# The stochastic Liouville–von Neumann equation by two routes

The reduced density matrix of a system in a harmonic bath can be written as an average over samples. Each sample obeys an equation that is local in time, and the memory of the bath resides in the correlations of two noises. We derive this first from a path integral and then from stochastic trajectories of the bath oscillators. At each **Predict** prompt, work out your answer before reading on.

## 1. Model and claim

The total Hamiltonian is

$$H_{\rm tot}=H+H_B-q\hat X,\qquad H_B=\tfrac12\sum_k(\hat p_k^2+\omega_k^2\hat x_k^2),\qquad \hat X=\sum_k c_k\hat x_k. \tag{1}$$

The bath coordinates are mass-weighted, with $[\hat x_k,\hat p_l]=i\hbar\delta_{kl}$, and the couplings $c_k$ are real. The system operators $H$ and $q$ are Hermitian, and any static term in $q^2$ is counted in $H$. We keep finitely many system levels, so $q$ is bounded. A continuous bath means a limit of the sums over modes.

The total density matrix starts as $W(0)=\rho_0\otimes\rho_B$, where $\rho_B$ is the thermal state of $H_B$ at temperature $T$. We want $\rho_S(t)=\mathrm{Tr}_B W(t)$. Angle brackets denote averages in $\rho_B$, and $\mathbb E$ denotes an average over noise.

The thermal state is Gaussian. For any real linear combination $\hat A$ of bath coordinates and momenta,

$$\langle e^{i\hat A}\rangle=e^{-\langle\hat A^2\rangle/2}. \tag{2}$$

Different modes are uncorrelated, and each has $\langle\hat x_k^2\rangle=s_k=(\hbar/2\omega_k)\coth(\hbar\omega_k/2k_BT)$, $\langle\hat p_k^2\rangle=\omega_k^2s_k$ and $\langle\hat p_k\hat x_k\rangle=-i\hbar/2$. The free motion $\hat x_k(t)=\hat x_k\cos\omega_kt+(\hat p_k/\omega_k)\sin\omega_kt$ then gives the force correlation

$$C(t)=\langle\hat X(t)\hat X(0)\rangle=\sum_kc_k^2\Big[s_k\cos\omega_kt-\frac{i\hbar}{2\omega_k}\sin\omega_kt\Big]. \tag{3}$$

Its real part is even in $t$ and its imaginary part is odd.

**Claim.** Let $\rho(0)=\rho_0$ and

$$i\hbar\,\dot\rho=[H,\rho]-\xi(t)[q,\rho]-\frac{\hbar}{2}\nu(t)\{q,\rho\}, \tag{4}$$

where the braces denote the anticommutator. Let $\xi$ and $\nu$ be complex, jointly Gaussian noises of zero mean with

$$\begin{aligned}\mathbb E[\xi(t)\xi(s)]&=\mathrm{Re}\,C(t-s),\\ \mathbb E[\xi(t)\nu(s)]&=\frac{2i}{\hbar}\,\theta(t-s)\,\mathrm{Im}\,C(t-s),\\ \mathbb E[\nu(t)\nu(s)]&=0.\end{aligned} \tag{5}$$

Then $\mathbb E[\rho(t)]=\rho_S(t)$. Here $\theta$ is the unit step, whose value at zero does not matter because $\mathrm{Im}\,C(0)=0$. No complex conjugate appears in (5).

## 2. Route A: path integral and Gaussian identity

### Step A1. Turn the system coordinate into a number

Divide the interval from $0$ to $t$ into short steps $\delta t$. By the Trotter formula, in the limit $\delta t\to0$ each step splits into a factor generated by $H$ and one generated by $H_B-q\hat X$. Insert eigenstates of $q$ between the steps, on both sides of $W(0)$. Their eigenvalues form a forward path $q_+(u)$ and a backward path $q_-(u)$. For paths ending on the eigenstates $f$ and $f'$,

$$\langle f|\rho_S(t)|f'\rangle=\sum_{\rm paths}\mathcal A[q_+,q_-]\,F[q_+,q_-]. \tag{6}$$

The amplitude $\mathcal A$ is that of the isolated system. It is the product of an element of $\rho_0$, the elements of $e^{-iH\delta t/\hbar}$ along the forward path, and their conjugates along the backward path. The bath enters through the influence functional

$$F=\big\langle U[q_-]^\dagger\,U[q_+]\big\rangle,$$

where $U[q_\pm]$ is the time-ordered exponential of $(i/\hbar)\int_0^tq_\pm(u)\hat X(u)\,du$. The free bath propagators have cancelled under the trace.

> **Predict.** The Magnus expansion writes the logarithm of $U$ as a series of nested commutators. How many terms survive?

### Step A2. Remove the bath

Two terms survive. The commutator $[\hat X(u),\hat X(s)]=2i\,\mathrm{Im}\,C(u-s)$ is a number, so every further commutator vanishes. Write $\int_<$ for $\int_0^tdu\int_0^uds$, and define $\hat A_\pm=\hbar^{-1}\int_0^tq_\pm\hat X\,du$. Then

$$U[q_\pm]=e^{i\hat A_\pm}\exp\Big[-\frac{i}{\hbar^2}\int_<q_\pm(u)q_\pm(s)\,\mathrm{Im}\,C(u-s)\Big]. \tag{7}$$

The Baker–Campbell–Hausdorff formula joins the two operator exponentials in $F$:

$$e^{-i\hat A_-}e^{i\hat A_+}=e^{i(\hat A_+-\hat A_-)}\,e^{[\hat A_-,\hat A_+]/2}.$$

Because $\mathrm{Im}\,C$ is odd, the commutator folds onto the region $s<u$:

$$\tfrac12[\hat A_-,\hat A_+]=\frac{i}{\hbar^2}\int_<\big[q_-(u)q_+(s)-q_+(u)q_-(s)\big]\,\mathrm{Im}\,C(u-s).$$

> **Predict.** Together with the two phases from (7), four products of paths multiply $\mathrm{Im}\,C$. Factor their sum. Does the difference of the paths stand at the earlier or the later time?

It stands at the later time. With the prefactor $-i/\hbar^2$ taken out, the sum is

$$[q_+(u)-q_-(u)]\,[q_+(s)+q_-(s)].$$

Introduce $y=q_+-q_-$ and $r=(q_++q_-)/2$. Equation (2) gives the average of $e^{i(\hat A_+-\hat A_-)}$ as the exponential of $-\hbar^{-2}\int_<y(u)y(s)\,\mathrm{Re}\,C(u-s)$. Hence $F=e^{-\Phi}$, with

$$\Phi=\frac1{\hbar^2}\int_<y(u)\big[\mathrm{Re}\,C(u-s)\,y(s)+2i\,\mathrm{Im}\,C(u-s)\,r(s)\big]. \tag{8}$$

The double integral couples different times, and this coupling is the memory of the bath.

### Step A3. Trade the double integral for noise

If $Z$ is a linear combination of real zero-mean Gaussian variables, even with complex coefficients, completing the square gives $\mathbb E[e^{iZ}]=e^{-\mathbb E[Z^2]/2}$. Choose one noise for each path variable:

$$Z=\int_0^t\Big[\frac{\xi(u)y(u)}{\hbar}+\nu(u)r(u)\Big]du.$$

> **Predict.** Which correlations make $\mathbb E[Z^2]/2$ equal to $\Phi$ for every pair of paths? Look for the product that is missing from (8).

Expanding the square, with the unmarked double integrals over the full square $0<u,s<t$, gives

$$\begin{aligned}\tfrac12\mathbb E[Z^2]={}&\frac1{\hbar^2}\int_<y(u)y(s)\,\mathbb E[\xi(u)\xi(s)]+\frac1\hbar\iint y(u)r(s)\,\mathbb E[\xi(u)\nu(s)]\\&+\frac12\iint r(u)r(s)\,\mathbb E[\nu(u)\nu(s)].\end{aligned} \tag{9}$$

The first term matches (8) if the $\xi\xi$ correlation is $\mathrm{Re}\,C$. The second runs over the full square, whereas (8) has $s<u$, so the $\xi\nu$ correlation must be $(2i/\hbar)\theta\,\mathrm{Im}\,C$. Equation (8) has no $rr$ term, so the $\nu\nu$ correlation must vanish. These are the conditions (5), and with them $F=\mathbb E[e^{iZ}]$.

Such noises exist. On the time grid, (5) prescribes a complex symmetric matrix, and Takagi's factorisation writes any such matrix as $LL^{\mathsf T}$. Applying $L$ to a vector of independent real standard normal variables produces the required noises.

A real $\nu$ with $\mathbb E[\nu^2]=0$ would vanish and could not correlate with $\xi$. Thus $\nu$ must be complex whenever $\mathrm{Im}\,C$ is not identically zero.

### Step A4. Undo the path sum

For fixed noise, the weight separates into a forward and a backward factor:

$$e^{iZ}=\exp\Big[\frac i\hbar\int_0^t\Big(\xi+\frac{\hbar\nu}2\Big)q_+\,du\Big]\exp\Big[-\frac i\hbar\int_0^t\Big(\xi-\frac{\hbar\nu}2\Big)q_-\,du\Big].$$

Each factor is local in time and adds a linear potential to $H$. Reading the Trotter formula in reverse, the sum of $\mathcal A\,e^{iZ}$ over paths is the matrix element of an operator $\rho$ obeying

$$i\hbar\dot\rho=H_+\rho-\rho H_-,\qquad H_\pm=H-\Big(\xi\pm\frac{\hbar\nu}{2}\Big)q.$$

This is (4). Exchanging the noise average with the path sum in (6) gives $\mathbb E[\rho]=\rho_S$, which completes the first derivation.

## 3. Route B: stochastic bath trajectories

This route starts again from (1). It keeps the bath and constructs a random process whose average solves the von Neumann equation of system and bath together.

### Step B1. Write the full dynamics as a differential equation

For real parameters $a_k$ and $b_k$, define

$$\hat D=\exp\Big[i\sum_k(a_k\hat x_k+b_k\hat p_k)\Big],\qquad G(a,b,t)=\mathrm{Tr}_B[W(t)\hat D].$$

The characteristic function $G$ is an operator on the system, and $G(0,0,t)=\rho_S(t)$. For one mode, $\hat D$ acts on a wavefunction as $(\hat D\psi)(x)=e^{iax+i\hbar ab/2}\,\psi(x+\hbar b)$. Differentiating this expression gives, mode by mode,

$$\begin{aligned}\hat x_k\hat D&=\big(-i\partial_{a_k}-\tfrac12\hbar b_k\big)\hat D,\qquad \hat D\hat x_k=\big(-i\partial_{a_k}+\tfrac12\hbar b_k\big)\hat D,\\ \frac i\hbar[H_B,\hat D]&=\sum_k\big(a_k\partial_{b_k}-\omega_k^2b_k\partial_{a_k}\big)\hat D.\end{aligned} \tag{10}$$

Multiply $i\hbar\dot W=[H_{\rm tot},W]$ by $\hat D$ and trace over the bath. Bath operators can be cycled under this trace, so the coupling to mode $k$ contributes to $\partial_tG$ the term

$$\frac{ic_k}{\hbar}\Big(q\,\mathrm{Tr}_B[W\hat D\hat x_k]-\mathrm{Tr}_B[W\hat x_k\hat D]\,q\Big).$$

Inserting (10) yields

$$\begin{aligned}\partial_tG={}&-\frac i\hbar[H,G]+\sum_k\big(a_k\partial_{b_k}-\omega_k^2b_k\partial_{a_k}\big)G\\&+\sum_k\frac{c_k}{\hbar}[q,\partial_{a_k}G]+\sum_k\frac{ic_kb_k}{2}\{q,G\}.\end{aligned} \tag{11}$$

> **Predict.** Try $G=\mathbb E[\rho\,\phi]$ with $\phi=\exp[i\sum_k(a_kx_k+b_kp_k)]$. Let $x_k(t)$ and $p_k(t)$ be free classical oscillators, and let $\rho$ evolve with $H-\xi q$, where $\xi=\sum_kc_kx_k$. Which term of (11) is missing?

### Step B2. Supply the missing term with correlated kicks

The anticommutator is missing. Since $\partial_{a_k}\phi=ix_k\phi$ and $\partial_{b_k}\phi=ip_k\phi$, the free motion reproduces the first sum in (11), and the force $\xi$ reproduces the second. The last sum contains $b_k$, which comes from a change of $p_k$, multiplied by $\{q,\cdot\}$, which acts on $\rho$. Itô's product rule generates such a product when both quantities receive correlated kicks.

Take independent real standard Wiener processes $B_1$ and $B_2$, choose any constant $\kappa>0$, and set $w=\sqrt{\kappa/2}\,(B_1+iB_2)$. The Itô rules are

$$dw^2=(dw^*)^2=0,\qquad dw\,dw^*=\kappa\,dt.$$

With constants $g_k$ still to be found, let

$$\begin{aligned}d\rho&=-\frac i\hbar[H-\xi q,\rho]\,dt+\frac i2\{q,\rho\}\,dw,\\ dx_k&=p_k\,dt,\qquad dp_k=-\omega_k^2x_k\,dt+g_k\,dw^*.\end{aligned} \tag{12}$$

> **Predict.** Use $d(\rho\phi)=\phi\,d\rho+\rho\,d\phi+d\rho\,d\phi$. What must $g_k$ be?

Because $(dw^*)^2=0$, the kicks add no second-order term to $d\phi$. They add the first-order term $i\sum_kb_kg_k\,\phi\,dw^*$. Terms linear in $dw$ or $dw^*$ average to zero, since an Itô increment is independent of the past. The cross term remains:

$$d\rho\,d\phi=-\frac\kappa2\sum_kb_kg_k\,\{q,\rho\phi\}\,dt.$$

It equals the last sum of (11) for $g_k=-ic_k/\kappa$. The bath trajectories therefore become complex.

Now draw $x_k(0)$ and $p_k(0)$ as real, independent, zero-mean Gaussians with variances $s_k$ and $\omega_k^2s_k$, independent of $w$. By (2), $\mathbb E[\phi(0)]=\langle\hat D\rangle$. Thus $\mathbb E[\rho\phi]$ and $G$ obey the same linear equation with the same initial value. Taking its solution to be unique, they agree, and setting $a=b=0$ gives $\mathbb E[\rho]=\rho_S$.

### Step B3. Read off the noises

Write $\nu=dw/dt$, a white noise with $\mathbb E[\nu(t)\nu^*(s)]=\kappa\,\delta(t-s)$. The Itô–Stratonovich correction to the first line of (12) is proportional to $dw^2$ and vanishes, so that line is (4) in ordinary calculus. Solving the driven oscillators in (12) and summing $c_kx_k$ gives

$$\xi(t)=\xi_0(t)-\frac i\kappa\int_0^t\chi(t-s)\,\nu^*(s)\,ds,\qquad \chi(t)=\sum_k\frac{c_k^2}{\omega_k}\sin\omega_kt, \tag{13}$$

where $\xi_0(t)=\sum_kc_k[x_k(0)\cos\omega_kt+p_k(0)\sin(\omega_kt)/\omega_k]$ is real. Comparison with (3) shows that $\chi=-(2/\hbar)\,\mathrm{Im}\,C$.

> **Predict.** Does $\kappa$ survive in any of the three correlations (5)?

It drops out of all three. First, $\mathbb E[\nu\nu]=0$ follows from $dw^2=0$. Second, the integral in (13) is uncorrelated with itself and with $\xi_0$, so

$$\mathbb E[\xi(t)\xi(s)]=\sum_kc_k^2s_k\cos\omega_k(t-s)=\mathrm{Re}\,C(t-s).$$

Third, the factor $\kappa$ in $\mathbb E[\nu^*\nu]$ cancels the $1/\kappa$ in (13):

$$\mathbb E[\xi(t)\nu(s)]=-i\,\theta(t-s)\,\chi(t-s)=\frac{2i}{\hbar}\theta(t-s)\,\mathrm{Im}\,C(t-s).$$

The step function appears because an oscillator responds to earlier kicks and not to later ones. Both noises are linear in Gaussian variables, so they are jointly Gaussian. This completes the second derivation.

## 4. The trace of a single sample

> **Predict.** Take the trace of (4). Which terms vanish, and what happens to the normalisation?

The commutators have zero trace, and $\mathrm{Tr}\{q,\rho\}=2\,\mathrm{Tr}(q\rho)$. For $\tau=\mathrm{Tr}\,\rho$ this leaves

$$\dot\tau=i\nu\,\mathrm{Tr}(q\rho). \tag{14}$$

The trace of a sample moves through the complex plane, while its mean stays at $\mathbb E[\tau]=\mathrm{Tr}\,\rho_S=1$.

Define the variance $\sigma^2=\mathbb E|\tau-1|^2=\mathbb E|\tau|^2-1$. It involves conjugated noises, so (5) does not determine it. For the noises of Route B, $d\tau=i\,\mathrm{Tr}(q\rho)\,dw$, and the product rule gives

$$d|\tau|^2=\tau^*d\tau+\tau\,d\tau^*+\kappa\,|\mathrm{Tr}(q\rho)|^2dt.$$

The first two terms average to zero, so

$$\sigma^2(t)=\kappa\int_0^t\mathbb E\,|\mathrm{Tr}(q\rho(s))|^2\,ds. \tag{15}$$

The integrand is non-negative. The variance therefore cannot decrease, and it grows whenever $\mathrm{Tr}(q\rho)$ is nonzero with nonzero probability. The mean trace of $M$ independent samples has the mean-square error $\sigma^2/M$.

> **Predict.** Suppose $[H,q]=0$ and the system starts in a common eigenstate, with eigenvalue $q_0\ne0$ of $q$. Is the growth linear or exponential?

It is exponential. The commutators in (4) vanish, so $\rho=\tau\rho_0$ and $\tau=e^{iq_0w}$. Then $|\tau|^2=e^{-2q_0\,\mathrm{Im}\,w}$, where $\mathrm{Im}\,w$ is Gaussian with variance $\kappa t/2$. Averaging gives

$$\sigma^2=e^{\kappa q_0^2t}-1,$$

which satisfies (15). In this case the number of samples needed for a fixed error grows exponentially with time.

> **Predict.** The constant $\kappa$ is free. What is the price of making it small?

The complex part of the force grows. From (13),

$$\mathbb E\,|\xi-\xi_0|^2=\frac1\kappa\int_0^t\chi(u)^2\,du. \tag{16}$$

Weakening $\nu$ strengthens the complex part of $\xi$, because their correlation is fixed by (5).

## 5. A Morse model of the HF vibration

Let $q$ be the displacement of the bond from the potential minimum, with potential $V_0(1-e^{-\alpha q})^2$. The given atomic masses, 1.008 amu and 18.998 amu, yield the reduced mass $\mu$ = 0.957 amu. We assume a depth $V_0$ = 6 eV and a range parameter $\alpha$ = 22 nm⁻¹. All results below belong to this model.

The Morse parameter is $\lambda=\sqrt{2\mu V_0}/(\hbar\alpha)$ = 23.8. The bound levels have $0\le n<\lambda-\tfrac12$, which gives 24 levels. We take $H$ and $q$ to be the Morse Hamiltonian and the displacement projected onto these levels, with no added $q^2$ term, and start in the ground state.

With $z=2\lambda e^{-\alpha q}$, that state is $\psi_0\propto z^{\lambda-1/2}e^{-z/2}$. Its probability density in $z$ is proportional to $z^{2\lambda-2}e^{-z}$, so the mean of $\ln z$ is $\Psi(2\lambda-1)$, where $\Psi$ is the digamma function. The mean displacement is

$$\bar q=\frac{\ln2\lambda-\Psi(2\lambda-1)}{\alpha},$$

which equals 1.45 pm. By (15), the trace variance starts with the slope $\kappa\bar q^2$. For a harmonic ground state centred at $q=0$ this slope would vanish, so here it results from the asymmetry of the well.

Describe the bath by $J(\omega)=(\pi/2)\sum_k(c_k^2/\omega_k)\,\delta(\omega-\omega_k)$. We assume $J=\mu\gamma\omega\,e^{-\omega/\omega_c}$, with assumed values $\gamma$ = 10 ps⁻¹ and $\omega_c$ = 100 rad/ps, at the given temperature 300 K. Then

$$\chi(t)=\frac2\pi\int_0^\infty J(\omega)\sin\omega t\,d\omega=\frac{4\mu\gamma}{\pi}\,\frac{\omega_c^3t}{(1+\omega_c^2t^2)^2},\qquad K\equiv\int_0^\infty\chi^2dt=\frac{\mu^2\gamma^2\omega_c^3}{2\pi}.$$

Expanding the hyperbolic cotangent in exponentials and integrating term by term, with $\eta=k_BT/\hbar\omega_c$, gives

$$C(0)=\frac\hbar\pi\int_0^\infty J(\omega)\coth\frac{\hbar\omega}{2k_BT}\,d\omega=\frac{\hbar\mu\gamma\omega_c^2}{\pi}\big[1+2\eta^2\Psi'(1+\eta)\big].$$

The real force $\xi_0$ has the root-mean-square value $\sqrt{C(0)}$ = 0.524 eV/nm. By (16), that of the complex part tends to $\sqrt{K/\kappa}$ at long times. The two are equal at $\kappa_0=K/C(0)$, which is 5720 nm⁻² ps⁻¹.

> **Predict.** If $\kappa$ is lowered by a factor of ten, how do the initial slope and the complex force change?

| $\kappa$ | Initial slope $\kappa\bar q^2$ (ps⁻¹) | Complex force $\sqrt{K/\kappa}$ (eV/nm) |
|---|---|---|
| $10\kappa_0$ | 0.121 | 0.166 |
| $\kappa_0$ | 0.0121 | 0.524 |
| $\kappa_0/10$ | 0.00121 | 1.66 |

The slope falls tenfold and the force rises by $\sqrt{10}$. The slope times the squared force is $\bar q^2K$ in every row, and all three rows give the same $\rho_S(t)$.

Equation (16) also shows how the complex force builds up: the figure plots $(\mathbb E\,|\xi-\xi_0|^2)^{1/2}$ on logarithmic axes for the three values of $\kappa$ in the table, with the same bath at 300 K. Each curve first rises as $t^{3/2}$ and then levels off at its tabulated value on the time scale $1/\omega_c$ = 0.01 ps. The complex force overtakes the real force $\sqrt{C(0)}$ for $\kappa_0/10$, approaches it for $\kappa_0$, and stays below it for $10\kappa_0$.

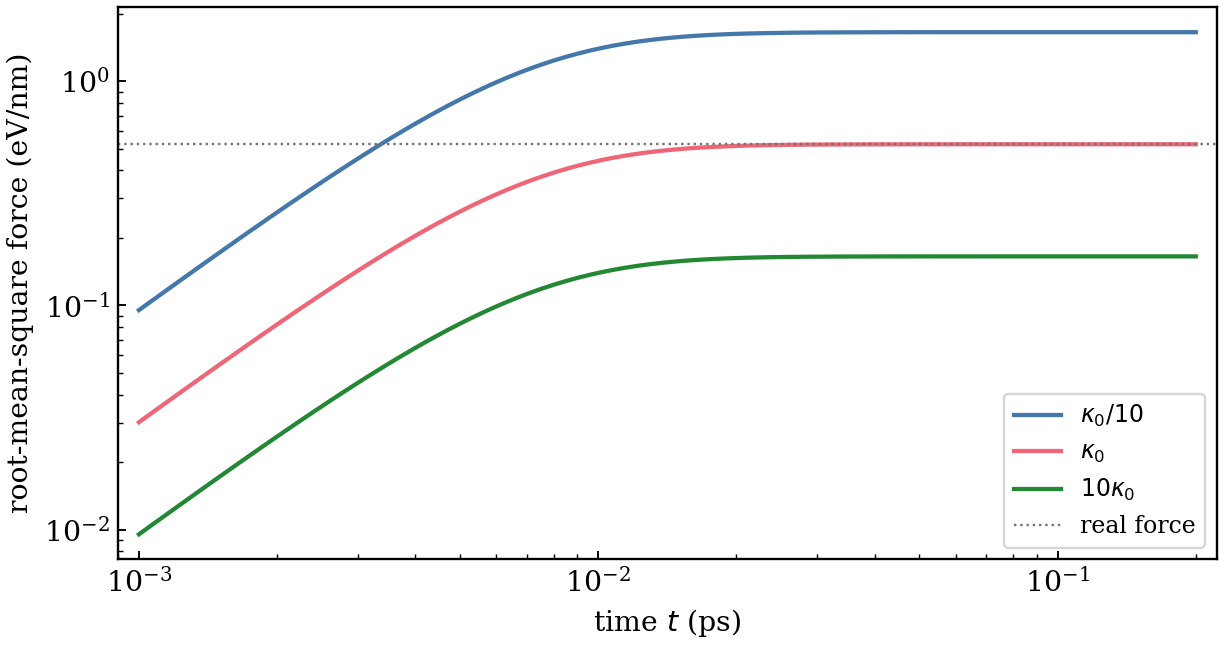

## 6. What each route assumes

**Both routes** use a harmonic bath, a coupling linear in the bath coordinates, a factorised initial state and a bounded $q$. Neither expands in the coupling strength, the memory time or the inverse temperature. Neither requires a particular form of $H$, so the Morse anharmonicity is retained.

**Route A** uses two properties of the bath force: its commutator is a number, which ends the Magnus series, and its initial state is Gaussian, which makes $\Phi$ quadratic. It assumes that the noise average can be exchanged with the Trotter limit. It proves the claim for any Gaussian noises satisfying (5) for which that exchange holds. It leaves moments such as $\mathbb E[\nu\nu^*]$ unspecified, and so does not fix the variance of the trace.

**Route B** uses the quadratic form of $H_B$ and the linear coupling, which make (11) first order in the derivatives. It assumes moments finite enough for the Itô integrals to have zero mean and for derivatives to pass through the average. It also assumes that (11) has a unique solution. It proves the claim for the particular family of noises (13). In return it gives the joint state through $G$ and the variance law (15).

> **Predict.** Replace $\rho_B$ by a non-Gaussian state with a non-negative Wigner function. Does Route B carry over?

It does, provided the moments remain finite. The average $\langle\hat D\rangle$ is the Fourier transform of the Wigner function, so drawing $x_k(0)$ and $p_k(0)$ from that function gives the correct initial $G$. Equations (4) and (13) still reproduce $\rho_S$, with a force $\xi_0$ that need not be Gaussian.